Kinematic LEED: beam emergence, Bragg peak energies and peak widths

Premises and conventions

In low-energy electron diffraction (LEED), electrons strike a crystal and the elastically backscattered beams form a pattern of spots. Here the incident beam is a plane wave at normal incidence with kinetic energy E in vacuum. The electrons are non-relativistic, have mass m and carry the time factor exp(−iEt/ħ). The z axis points into the crystal, and ρ is the position parallel to the surface. Wave vectors and reciprocal vectors include the factor 2π.

The crystal is a semi-infinite stack of identical, rigid, periodic layers j = 0, 1, 2, … Layer j lies at depth jd and is shifted sideways by the vector js. Between the layers the electron has the uniform potential energy −V₀ − iVᵢ. The inner potential V₀ > 0 accelerates it, and Vᵢ > 0 describes its loss from the elastic beams. Kinematic means that each electron is scattered once, by one layer. Reflection at the potential step of the surface is left out.

Problem 1. The wavelength

Express the vacuum wavelength λ through E.

Solution. The wave number is k = 2π/λ, and E = ħ²k²/2m = h²/(2mλ²). Since h²/2m = 150.4 eV Å²,

λ = h/√(2mE) = √(150.4/E) Å, with E in eV.   (1)

Problem 2. Emergence of a beam

Which beams leave the crystal, and in which directions?

Solution. The crystal is periodic along the surface. By Bloch's theorem the parallel wave vector is conserved up to a vector g of the two-dimensional reciprocal lattice. The incident wave has no parallel component, so the backscattered wave in vacuum is a sum of terms

A_g exp(ig·ρ − ik_g z), with k_g² = k² − g².

The condition on k_g expresses elastic scattering. For g > k, k_g is imaginary: the term decays into the vacuum and carries no current away. Beam g therefore emerges when k > g, that is, when

E > E_th(g) = ħ²g²/2m.   (2)

Its angle θ from the outward normal follows from the parallel component g and the total wave number k:

sin θ = g/k = √(E_th/E).   (3)

A new beam appears at grazing exit and moves toward the normal as E rises. Both equations refer to the vacuum side, so neither contains V₀. The beam with g = 0 is the specular beam.

Problem 3. The beams of an fcc (111) surface

For a face-centred cubic (fcc) crystal with cube edge a, find the vectors g of the (111) surface and the phase g·s between successive layers.

Solution. Each layer is a triangular net with atomic spacing a_s = a/√2, and the layer spacing is d = a/√3. Choose

a₁ = a_s(1, 0), a₂ = a_s(1/2, √3/2), s = (a₁ + a₂)/3.

This s produces the ABC stacking. The reciprocal vectors obey a₁·b₁ = a₂·b₂ = 2π and a₁·b₂ = a₂·b₁ = 0, which gives

b₁ = (2π/a_s)(1, −1/√3), b₂ = (2π/a_s)(0, 2/√3).

For the beam (p, q), with g = pb₁ + qb₂ and integers p and q,

g² = g₁²(p² − pq + q²), g₁ = 4π/(√3 a_s), g·s = 2π(p + q)/3.   (4)

The smallest non-zero values of p² − pq + q² are 1, 3 and 4, with six beams each, followed by 7. The six first-order beams, of length g₁, form two sets:

Set A: (1, 0), (0, 1), (−1, −1), with g·s = 2π/3 modulo 2π.
Set B: (−1, 0), (0, −1), (1, 1), with g·s = 4π/3 modulo 2π.

Problem 4. Adding the layers

Find the intensity of beam g from the whole stack.

Solution. Inside the crystal, E is replaced by the complex kinetic energy W = E + V₀ + iVᵢ. The normal wave numbers of the incoming and outgoing waves are

κ₀ = √(2mW/ħ²), κ_g = √(2mW/ħ² − g²).

Take the roots with positive imaginary part, so that each wave decays along its direction of travel.

Compared with the top layer, layer j contributes three extra factors: exp(iκ₀jd) for the way in, exp(−ijg·s) for its sideways shift, and exp(iκ_g jd) for the way out. The amplitude is thus A_g = f_g S, where f_g contains the scattering by one layer and the passage through the surface, and

S = Σ exp(ijΦ) = 1/[1 − exp(iΦ)], Φ = (κ₀ + κ_g)d − g·s.   (5)

Write Φ = φ + iη. Each further layer contributes an amplitude smaller by exp(−η), and the geometric series converges because η > 0. Multiplying 1 − exp(iΦ) by its complex conjugate gives

|S|² = 1/{[1 − exp(−η)]² + 4 exp(−η) sin²(φ/2)}.   (6)

As a further premise, treat f_g and the factor that converts squared amplitude into current as constant across a peak. The intensity is then proportional to |S|².

Problem 5. The Bragg energies

At which energies do all layers scatter in phase in the limit Vᵢ → 0?

Solution. The layers are in phase when Φ = 2πn with integer n. Define

ν = n + g·s/2π, γ = (gd/2π)², ε = h²/(8md²).

The condition becomes κ₀ + κ_g = 2πν/d. The definitions in Problem 4 give κ₀² − κ_g² = g², and division by the sum gives κ₀ − κ_g = 2πγ/(νd). Hence

κ₀ = (π/d)(ν + γ/ν), κ_g = (π/d)(ν − γ/ν).

A positive κ_g requires ν > √γ. Inserting κ₀ into E + V₀ = ħ²κ₀²/2m yields

E_ν = ε(ν + γ/ν)² − V₀.   (7)

In the allowed range E_ν rises with ν. The peak appears outside the crystal if E_ν also satisfies (2).

For the specular beam γ = 0 and ν = n, so

E_n = h²n²/(8md²) − V₀ = 37.6 n²/d² − V₀,   (8)

with energies in eV and d in Å in the last form. A plot of E_n against n² is a straight line whose slope gives d and whose intercept is −V₀.

For the first-order beams of fcc (111), (4) gives g₁d/2π = 2√2/3, so γ = 8/9. The order ν is an integer plus 1/3 for set A and an integer plus 2/3 for set B. Reversing the stacking, s → −s, exchanges the two sets.

Problem 6. Shape and width of a peak

Show that weak damping produces a Lorentzian peak, and find its full width at half maximum Γ.

Solution. Φ depends on E and Vᵢ through W alone, and it equals 2πn at the real value W_ν = E_ν + V₀. The distance from this point is W − W_ν = E − E_ν + iVᵢ. If its magnitude is small compared with W_ν − E_th, both square roots can be linearised:

Φ − 2πn ≈ Φ′(E − E_ν + iVᵢ).

Each root obeys dκ/dW = m/(ħ²κ), so at W_ν

Φ′ = (md/ħ²)(1/κ₀ + 1/κ_g) = πν³/[ε(ν⁴ − γ²)].

The damping per layer is therefore η = Φ′Vᵢ. If also |Φ − 2πn| ≪ 1, then 1 − exp(iΦ) ≈ −i(Φ − 2πn), and (5) gives

|S|² ≈ 1/{Φ′²[(E − E_ν)² + Vᵢ²]}, Γ = 2Vᵢ.   (9)

This Lorentzian is centred on E_ν and falls to half its height at E = E_ν ± Vᵢ. The slope Φ′ sets the height but drops out of the width, so all beams and orders that meet these conditions have the same width. The imaginary potential makes the probability density decay as exp(−2Vᵢt/ħ), with lifetime τ = ħ/(2Vᵢ). Thus Γ = ħ/τ.

To allow for larger η, keep Φ linear in W but use (6) without expanding it. The height is halved when the two terms of the denominator are equal, which means |sin(φ/2)| = sinh(η/2). For sinh(η/2) < 1,

Γ = (4/Φ′) arcsin[sinh(η/2)] = 2Vᵢ(1 + η²/12 + …).   (10)

Problem 7. First-order spots of Cu(111)

Model Cu(111) as an fcc stack with the assumed parameters a = 3.6 Å, V₀ = 12 eV and Vᵢ = 4 eV. All results below belong to this model. The energy is swept from 60 to 150 eV.

(a) Which beams emerge, and at what angles do the first-order spots lie?
(b) At which energies do the first-order and specular spots peak, and how wide are the peaks?
(c) How far does the peak of set A move when the crystal is warmed by 100 K?

Solution. (a) The geometry gives a_s = 2.55 Å, d = 2.08 Å and g₁ = 2.85 Å⁻¹. By (2), the first-order beams emerge at 30.9 eV, so all six are present throughout the sweep. The wavelength falls from 1.58 Å to 1.00 Å, and by (3) the first-order angle falls from 45.9° to 27.0°.

The next rings emerge at 3, 4 and 7 times the first threshold: 92.8, 123.8 and 216.6 eV. Counting the specular beam, the pattern grows from 7 to 19 beams during the sweep.

(b) The energy scale is ε = 8.70 eV. For the first-order beams, (7) puts ν = 7/3 at 52.1 eV and ν = 13/3 at 167.3 eV. Both lie outside the sweep, which leaves ν = 8/3, 10/3 and 11/3. For the specular beam, (8) puts n = 2 at 22.8 eV and n = 5 at 205.6 eV, which leaves n = 3 and 4.

The table lists E_ν from (7), η = Φ′Vᵢ, and the width Γ found numerically from (6) with the complex square roots unexpanded.

Beam | ν | E_ν (eV) | η | Γ (eV)
Set B | 8/3 | 66.3 | 0.55 | 8.21
Set A | 10/3 | 100.8 | 0.44 | 8.13
Set B | 11/3 | 121.0 | 0.40 | 8.11
Specular | 3 | 66.3 | 0.48 | 8.16
Specular | 4 | 127.3 | 0.36 | 8.09

The largest distance between a numerical maximum and its E_ν is 0.037 eV. The widths exceed the Lorentzian value 2Vᵢ = 8.0 eV, the largest by 2.6 %, and they agree with (10) to within 1 %.

The six first-order spots share one polar angle, but their intensities have threefold symmetry. As the energy rises, set B peaks first, then set A, then set B again. Successive peaks in this sequence are more than two widths apart.

The single peak of set A, at 100.8 eV, falls between the two peaks of set B when |S|² from (6) is plotted across the sweep for V₀ = 12 eV and Vᵢ = 4 eV. The specular curve peaks together with set B at 66.3 eV and again at 127.3 eV. All five peaks have nearly the same width, close to 2Vᵢ, while their heights, which leave out the layer factor f_g, are greater where the damping per layer η is smaller.

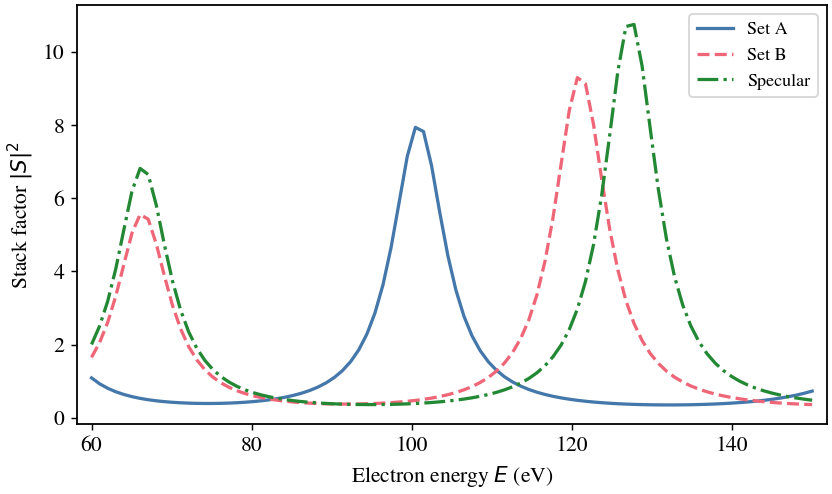

(c) Take the compiled linear expansion coefficient of copper, α = 16.5 ppm/K at 293 K (Kaye and Laby Online, NPL), and hold α and V₀ constant over the temperature rise ΔT. Uniform expansion leaves γ unchanged, while ε varies as 1/a². To first order in αΔT, (7) gives

δE_ν = −2αΔT(E_ν + V₀).

The peak of set A at 100.8 eV therefore moves down by 0.37 eV, which is 4.6 % of its width.